# Exchange striction in an up-up-down-down chain: getting $k$, $J'$ and $Z^*$ from frozen displacements

An up-up-down-down spin pattern on a chain of two alternating ions makes the two bonds of each pair unequal. The ions shift, and the chain becomes polar. This page infers the parameters of that mechanism from energies and polarisations, and follows the data errors through to the result.

The setting is the double perovskite Lu₂MnCoO₆, represented by a model chain with A = Co and B = Mn. All data below are made for this exercise, so the inferred parameters belong to the model chain.

## Model and conventions

- The chain runs along $+x$ with mean spacing $d$. Sublattice B is displaced by $u$ relative to A. The bond with A on the left (AB) has length $d+u$, and the bond with B on the left (BA) has length $d-u$.
- Each bond is a harmonic spring of stiffness $k$, with energy $\tfrac12 k u^2$. One A-B pair owns two bonds.
- The exchange energy is $+J(r)\,\mathbf S_i\cdot\mathbf S_j$, with each bond counted once and the spins dimensionless. $J$ is taken as linear near $d$: $J(d\pm u)=J\pm J'u$.
- The spins are classical, collinear and held in their pattern while $u$ varies. Both ions have the assumed spin length $S=$ 1.5.
- The dipole moment of a pair changes by $Z^*e\,u$, with $e>0$, and vanishes at $u=0$. The volume per pair is $v$.

Write $C_{AB}$ and $C_{BA}$ for the mean of $\mathbf S_i\cdot\mathbf S_j$ on the two kinds of bond. The energy per pair is then

$$E(u)=E_0+k u^2+b\,u,\qquad b=J'(C_{AB}-C_{BA}).$$

Exchange between ions of the same sublattice adds to $E_0$ alone, because a rigid shift of B against A leaves those distances unchanged.

**Pattern I** is A↑ B↑ A↓ B↓. Its AB bonds are parallel and its BA bonds antiparallel, so $C_{AB}=S^2$, $C_{BA}=-S^2$ and $b=2S^2J'$.

**Pattern II** is pattern I shifted by one site: A↓ B↑ A↑ B↓. The two correlations trade places, and $b$ changes sign.

Setting $dE/du=0$ gives the relaxed displacement and the polarisation:

$$u_0=-\frac{b}{2k}=-\frac{J'(C_{AB}-C_{BA})}{2k},\qquad P_s=\frac{Z^*e\,u_0}{v}.$$

Both reverse between patterns I and II. The spins enter through scalar products, which stay the same when all spins are rotated together against the lattice. The mechanism therefore needs no spin-orbit coupling.

## The problem

A total-energy calculation holds the chain in pattern I at displacements $u_n=nh$ with $h=$ 0.01 Å. It returns the energy per pair, counted from a common reference, and the polarisation along $+x$.

| $n$ | $E_n$ (meV) | $P_n$ (C/m²) |
|---:|---:|---:|
| −2 | 7.50 | -0.0092 |
| −1 | 4.64 | -0.0045 |
| 0 | 3.12 | 0.0001 |
| 1 | 2.76 | 0.0045 |
| 2 | 3.66 | 0.0091 |

The standard deviations, rounding included, are $\sigma_E=$ 0.03 meV and $\sigma_P=$ 1 × 10⁻⁴ C/m² per reading. All errors are taken as independent with zero mean. The volume per pair is $v=$ 112 Å³.

One reading is held back for a check: a free relaxation in pattern II ended at $u_{II}=$ −0.0078 Å, with standard deviation 0.0001 Å.

1. Find $k$, $J'$ and $Z^*$ with their standard deviations.
2. Predict $u_0$ and $P_s$ for pattern I, with errors.
3. Test the model against the held-back reading.

## Why the relaxed state is not enough

Multiply $J'$ and $k$ by the same factor. Then $u_0$ and $P_s$ stay the same. The relaxed displacement and polarisation thus fix $J'/k$ and $Z^*$, but not $J'$ and $k$ separately. The energies away from the minimum supply the missing scale.

$J(d)$ itself cannot be found from this table. It enters as $J(C_{AB}+C_{BA})$, and that sum is zero in pattern I.

## Solution

### Slope and curvature

Write the fit function as

$$E_n=a+b\,h\,n+k\,h^2\,(n^2-2).$$

Over $n=-2,\dots,2$ the columns $1$, $n$ and $n^2-2$ are mutually orthogonal, with sums of squares 5, 10 and 14. The least-squares equations therefore separate:

$$b=\frac{2(E_2-E_{-2})+(E_1-E_{-1})}{10\,h},$$

$$k=\frac{2(E_2+E_{-2})-(E_1+E_{-1})-2E_0^{\rm d}}{14\,h^2},$$

where $E_0^{\rm d}$ is the table entry at $n=0$. The data give $b=$ −95.6 meV/Å and $k=$ 6.20 eV/Å². Dividing $b$ by $2S^2$ gives

$J'=$ −21.2 meV/Å.

The negative sign means that $J$ falls as the bond lengthens.

The squared residuals, divided by $\sigma_E^2$, add up to 1.96. Five readings less three fitted constants make the expected sum 2, so the parabola describes the energies within their errors.

### Effective charge

The model line $P=gu$ passes through the origin, with $g=Z^*e/v$. Its least-squares slope is

$$g=\frac{2(P_2-P_{-2})+(P_1-P_{-1})}{10\,h},\qquad Z^*=\frac{g\,v}{e}.$$

The result is $Z^*=$ 3.19. Here the scaled squared residuals add up to 2.40, against an expected 4 for five readings and one constant.

### Relaxed state

The minimum lies at $u_0=$ 0.00771 Å. It is positive, so the parallel AB bond lengthens and the antiparallel BA bond shortens. The polarisation is $P_s=gu_0=$ 0.00352 C/m², along $+x$.

Setting $dE/du=0$ picks out the minimum of the fitted parabola, which is plotted here with the five energy readings against $u$, the spins being held in pattern I. The readings lie close to the curve, and the marked minimum at $u_0=$ 0.00771 Å falls between the readings at $n=0$ and $n=1$.

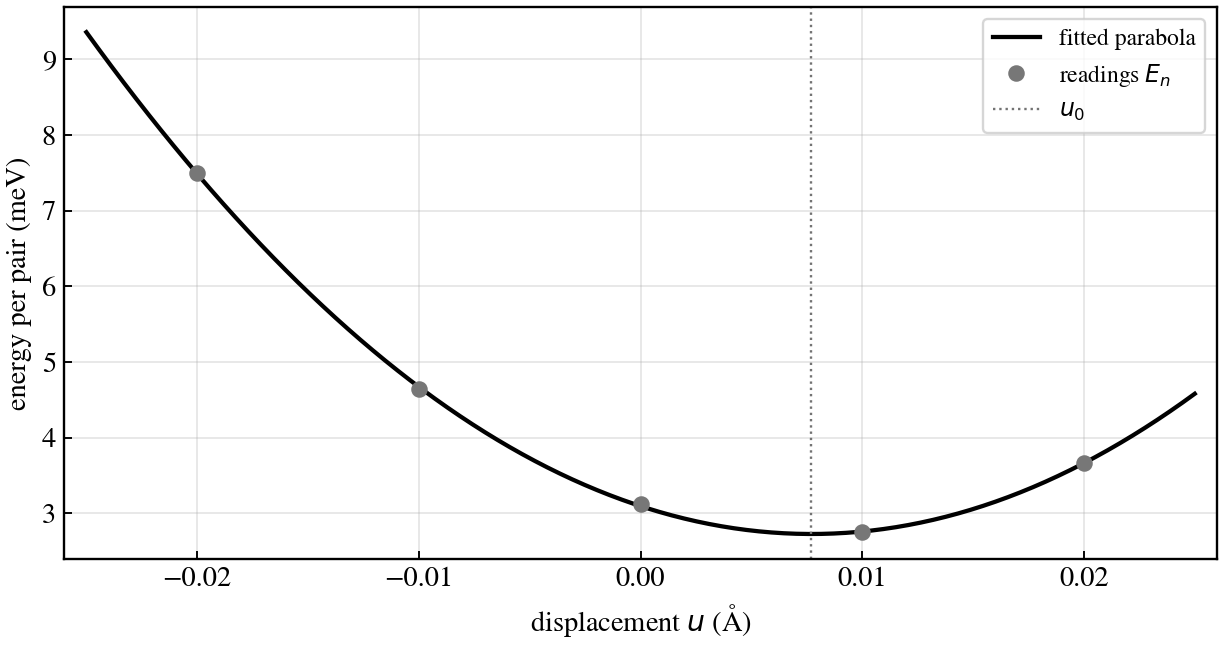

## How the errors carry through

### From readings to parameters

Each estimate is a weighted sum of readings, so its variance is the sum of the squared weights times the variance of one reading:

$$\sigma_b=\frac{\sigma_E}{\sqrt{10}\,h},\qquad \sigma_k=\frac{\sigma_E}{\sqrt{14}\,h^2},\qquad \sigma_g=\frac{\sigma_P}{\sqrt{10}\,h}.$$

The weights of $b$ are odd in $n$ and those of $k$ are even, so the covariance of $b$ and $k$ is zero. With $S$ and $v$ held fixed, $J'$ has the relative error of $b$, and $Z^*$ has that of $g$.

| Parameter | Estimate | Standard deviation | Relative |
|---|---:|---:|---:|
| $k$ (eV/Å²) | 6.20 | 0.080 | 1.3 % |
| $J'$ (meV/Å) | −21.2 | 0.21 | 0.99 % |
| $Z^*$ | 3.19 | 0.022 | 0.69 % |

### From parameters to the relaxed state

To first order in the errors, $u_0=-b/(2k)$ gives

$$\frac{\delta u_0}{u_0}=\frac{\delta b}{b}-\frac{\delta k}{k}.$$

Since the two terms are uncorrelated, their squares add. The slope $g$ comes from separate readings and contributes a third term to $P_s$:

$$\left(\frac{\sigma_{P_s}}{P_s}\right)^2=\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_k}{k}\right)^2+\left(\frac{\sigma_g}{g}\right)^2.$$

This yields $\sigma_{u_0}=$ 1.3 × 10⁻⁴ Å and $\sigma_{P_s}=$ 6.2 × 10⁻⁵ C/m², a relative error of 1.8 % in $P_s$. The stiffness contributes the largest of the three terms.

Inserting the formulas for $\sigma_b$ and $\sigma_k$ shows how the step matters:

$$\sigma_{u_0}^2=\frac{\sigma_E^2}{k^2}\left(\frac{1}{40\,h^2}+\frac{u_0^2}{14\,h^4}\right).$$

The second term, from the curvature, is the larger one when $h^2<\tfrac{20}{7}u_0^2$, which holds here. Doubling $h$ at the same $\sigma_E$ would halve $\sigma_b$ and quarter $\sigma_k$, as long as the model's premises hold over the wider range.

### A trap: combining $k$ and $u_0$

Relaxation lowers the energy by $W=ku_0^2=$ 0.369 meV per pair. It is tempting to combine the errors of $k$ and $u_0$ as if they were independent. They are not, because $u_0$ was computed from $k$. Written in the uncorrelated quantities, $W=b^2/(4k)$, so

$$\left(\frac{\sigma_W}{W}\right)^2=4\left(\frac{\sigma_b}{b}\right)^2+\left(\frac{\sigma_k}{k}\right)^2.$$

This gives 2.4 %. The mistaken combination would give 3.5 %.

### Errors shared by all readings

A common error does not average out. Suppose the true step is $(1+s)h$ instead of $h$. The corrected values then follow from the fitted ones:

- $b$, $J'$ and $Z^*$ are divided by $1+s$.
- $k$ is divided by $(1+s)^2$.
- $u_0$ is multiplied by $1+s$.
- $P_s$ is unchanged, because the factors in $g$ and $u_0$ cancel.

An error in $v$ changes $Z^*$ in proportion and leaves $P_s=gu_0$ alone, since the table lists polarisations and not dipole moments. An error in $S^2$ changes $J'$ in inverse proportion and leaves $k$, $u_0$ and $P_s$ alone.

### If $J(r)$ is not linear

Now let $J(r)$ have higher derivatives. The quadratic term of exchange carries the factor $C_{AB}+C_{BA}=0$, so $k$ remains purely elastic at this order. The next term is $c\,u^3$ with $c=J'''(C_{AB}-C_{BA})/6$. Its least-squares estimate is

$$c=\frac{E_2-2E_1+2E_{-1}-E_{-2}}{12\,h^3},\qquad \sigma_c=\frac{\sqrt{10}\,\sigma_E}{12\,h^3}.$$

The data give $c=$ −6.67 eV/Å³ with standard deviation 7.9 eV/Å³, which is compatible with zero. Keeping $c$ as a free constant changes the slope at the origin to

$$b_c=b-\tfrac{17}{5}h^2c,\qquad \sigma_{b_c}=\sqrt{\tfrac{65}{72}}\,\frac{\sigma_E}{h}.$$

Then $J'$ becomes −20.7 meV/Å with standard deviation 0.63 meV/Å. Its error is 3.0 times the one in the table. The smaller error is thus bought with the premise of a linear $J(r)$, and should be quoted together with it.

## Check with the shifted pattern

Pattern II should relax to $-u_0=$ −0.00771 Å. The held-back reading is −0.0078 Å. The difference, divided by the combined standard deviation, is

$$z=\frac{|u_{II}+u_0|}{\sqrt{\sigma_{II}^2+\sigma_{u_0}^2}},$$

which comes to 0.56. The reading agrees with the predicted reversal within one combined standard deviation. It tests the ratio $J'/k$ and the sign change. By the scaling argument above, it cannot test $J'$ and $k$ separately.